Reaction-diffusion limit of conformal gas doping in a pore

STATEMENT

A straight cylindrical pore of depth H and diameter d opens at z = 0 into a dopant gas and ends at z = H in an inert bottom. Molecules collide with the pore surface and not with each other. At each hit on the side wall a molecule sticks with a constant probability s; otherwise the wall re-emits it with the cosine law. Let J(z) be the impingement flux, the number of hits per unit wall area and time. In the steady state, for d/H → 0 and s → 0 at fixed φ,

J(H)/J(0) = 1/cosh φ, φ = (H/d) √(3s).

The profile along the wall is

J(z)/J(0) = cosh[φ(1 − z/H)]/cosh φ.

The flux in this ratio is the impingement flux. The net axial flux is a different quantity, and it vanishes at the inert bottom.

Since the dopant uptake per unit area is sJ and s is constant, 1/cosh φ is also the ratio of the bottom dose to the mouth dose on the side wall. For φ → 0 it approaches 1 − φ²/2, and for φ → ∞ it approaches 2 exp(−φ). A required ratio r between 0 and 1 sets an upper bound on the sticking probability:

s ≤ (d²/3H²) [arcosh(1/r)]².

EXAMPLE: ARSINE IN A SILICON PORE

Take a model pore with H = 8000 nm and d = 200 nm, so that H/d = 40. Arsine, of molecular mass 77.95 amu, is supplied at 1000 K and 0.01 Pa for 60 s. The sticking probability is an assumed parameter, with three values compared. The limit formula gives:

s = 10⁻⁵: φ = 0.219, J(H)/J(0) = 0.976
s = 10⁻⁴: φ = 0.693, J(H)/J(0) = 0.800
s = 10⁻³: φ = 2.19, J(H)/J(0) = 0.221

For a required ratio of 0.95, the bound is s ≤ 2.17 × 10⁻⁵.

Kinetic theory gives the mouth flux J(0) = p/√(2πmkT), where p is the pressure, m the molecular mass, k the Boltzmann constant and T the temperature. Let each molecule that sticks leave one arsenic atom. For s = 10⁻⁴ the dose is then 5.66 × 10¹³ cm⁻² at the mouth and 4.53 × 10¹³ cm⁻² at the bottom.

How does the dose fall off between the mouth and the bottom? The plot shows J(z)/J(0), which is also the side-wall dose relative to its mouth value, for H/d = 40 and the three sticking probabilities. For s = 10⁻⁵ the profile is nearly flat, whereas for s = 10⁻³ most of the drop lies in the half of the pore nearer the mouth.

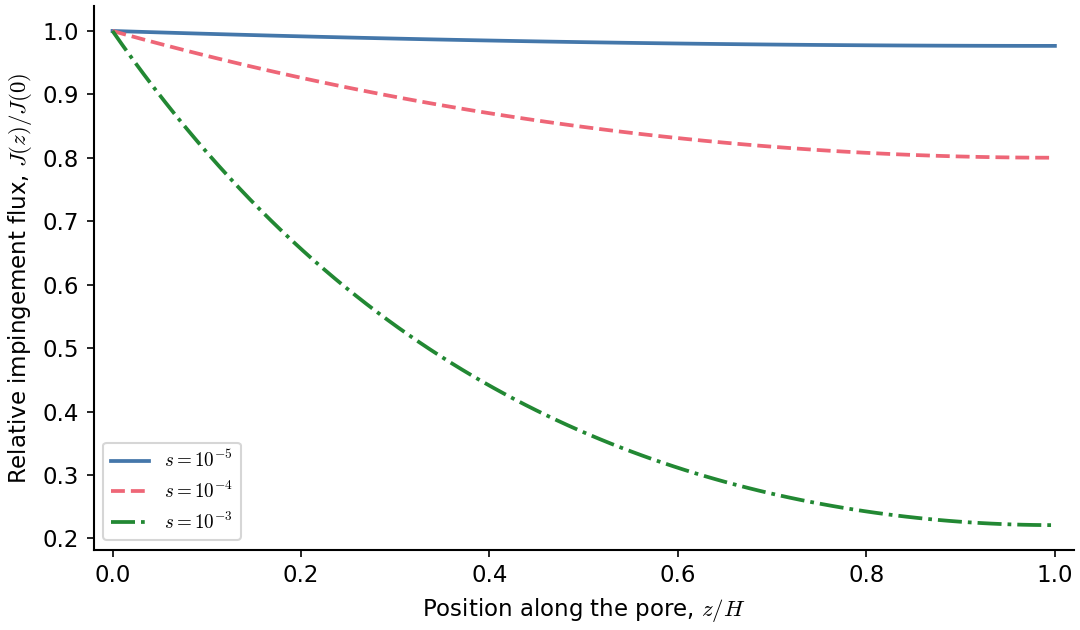

Two premises can be checked within the model. With an assumed hard-sphere collision diameter of 0.5 nm, the mean free path in the gas is 1.24 m, more than a thousand times d. With D = d v̄/3, derived below, the diffusion time H²/D is 1.84 × 10⁻⁶ s, less than a thousandth of the exposure time.

FIRST DERIVATION: DIFFUSION WITH WALL LOSS

Step 1, axial transport. Write J = n v̄/4, where v̄ = √(8kT/πm) is the mean speed and n(z) is the density of an isotropic gas with that impingement flux. To leading order in s the wall re-emits all of J, so molecules leaving the wall at z carry the density n(z).

Consider a molecule crossing the section at z at an angle θ to the pore axis. Let ρ be the distance back to the wall, projected onto the cross-section. The molecule has flown a length ρ/sin θ and left the wall at z − ρ cot θ. The flux density through a point of the section is therefore

Γ = (v̄/4π) ∫ n(z − ρ cot θ) cos θ dΩ.

Expand n to first order. The constant term integrates to zero. With dΩ = sin θ dθ dψ, where ψ is the azimuth, the linear term gives

Γ = −(dn/dz) (v̄/4π) ∫₀^π cos²θ dθ ∫₀^{2π} ρ dψ.

The first integral is π/2. The second must be averaged over the section, of radius R = d/2. For a fixed direction ψ, divide the disc into parallel chords of length c = 2√(R² − y²), with y the distance of the chord from the centre. Along one chord ρ runs from 0 to c and contributes c²/2. Integrating over y from −R to R gives 8R³/3. Multiplication by 2π for the directions and division by πR² give the average 16R/3 = 8d/3. Hence

Γ = −D dn/dz, D = (v̄/4π)(π/2)(8d/3) = d v̄/3.

Step 2, balance. In a slice of length dz, the loss of axial flow equals the uptake by the side wall:

−(πd²/4) dΓ/dz = πd · s · n v̄/4.

Inserting Γ and D gives

d²n/dz² = (3s/d²) n = (φ²/H²) n.

Step 3, solution. The mouth fixes n(0), and the inert bottom requires dn/dz = 0 at z = H. The solution is

n(z) = n(0) cosh[φ(1 − z/H)]/cosh φ.

Since J is proportional to n, setting z = H gives J(H)/J(0) = 1/cosh φ.

The flow entering the mouth is (πd²/4) D n(0) (φ/H) tanh φ. Integrating the wall uptake s n v̄/4 over the side area gives the same value, so the solution conserves molecules.

SECOND DERIVATION: SURVIVAL OF A RANDOM WALK

Step 1, unfolding. Let the bottom reflect specularly. Reflection in the plane z = H turns the pore into a tube of length 2H, open to the same gas at both ends. The original bottom becomes its midplane.

Step 2, flux as a survival probability. Let K(z − z′)dz′ be the probability that a molecule emitted at z next meets the side wall of an infinitely continued tube between z′ and z′ + dz′. The function K is even. Let J₀ be the impingement flux of the outside gas. The incident flux obeys

J(z) = G(z) + (1 − s) ∫₀^{2H} K(z − z′) J(z′) dz′,

where G is the direct contribution from the two mouths. For s = 0 the equilibrium solution is J = J₀, which fixes

G(z) = J₀ [1 − ∫₀^{2H} K(z − z′) dz′].

The bracket is the probability that a molecule emitted at z leaves the tube on its next flight.

Now start a walker at z and let N be the number of its wall hits before it leaves. Let u(z) be the expectation of (1 − s)^N. Sorting the walks by their first flight gives for J₀u the same equation as for J. For 0 < s < 1 the integral operator, including its factor 1 − s, has a norm below 1, so the bounded solution is unique. Thus J(z) = J₀u(z).

Step 3, variance of one flight. Take θ from the tube axis and χ as the azimuth from the inward wall normal. The cosine law has the weight sin θ cos χ/π per solid angle. The chord has length d cos χ/sin θ, so its axial displacement is X = d cos χ cot θ. By symmetry the mean of X is zero. Its variance is

⟨X²⟩ = (d²/π) ∫₀^π cos²θ dθ ∫_{−π/2}^{π/2} cos³χ dχ = (d²/π)(π/2)(4/3) = 2d²/3.

Step 4, limit of many flights. Successive displacements in the continued tube are independent and identically distributed with finite variance. Measure position from the midplane in units of H, and assign each flight the time step d²/H². By Donsker's theorem the walk converges to a Brownian motion B(t) with variance 2t/3. Let τ be the time at which B leaves the interval from −1 to 1. A Brownian path crosses a boundary immediately after reaching it, so N d²/H² converges in distribution to τ. Since s = φ²d²/(3H²),

(1 − s)^N → exp(−φ²τ/3)

in distribution. These quantities lie between 0 and 1, so their expectations converge too.

Step 5, expectation without a differential equation. A Gaussian increment of variance 2Δt/3 multiplies the expectation of cosh(φB) by exp(φ²Δt/3). Therefore

M(t) = exp(−φ²t/3) cosh[φB(t)]

is a martingale. Up to τ it is bounded by cosh φ, and τ is finite with probability 1, so optional stopping applies. At τ the position is ±1. For a walker starting at the scaled position y = 1 − z/H this yields

cosh(φy) = cosh φ · ⟨exp(−φ²τ/3)⟩.

Hence J(z)/J₀ → cosh[φ(1 − z/H)]/cosh φ. At z = 0 this equals 1, so J(0) → J₀. At z = H it equals 1/cosh φ, which proves the result again.

WHAT EACH ROUTE ASSUMES

Both routes assume a steady state, a straight circular pore, flights without gas collisions, cosine re-emission and a constant s. Both give the leading result for a long pore and small s at fixed φ.

The first route assumes that n can be replaced by its linear expansion over the flights that carry the axial flux. Its decay length is d/√(3s), which is much longer than d when s ≪ 1. It prescribes the density at the mouth, and from the bottom it needs zero net flux.

The second route assumes no diffusion equation and no local density gradient. It uses the finite variance of one flight, the independence of successive flights and the evenness of K. It prescribes an equilibrium gas outside the mouth and specular reflection at the bottom; the mouth value J(0) → J₀ then follows.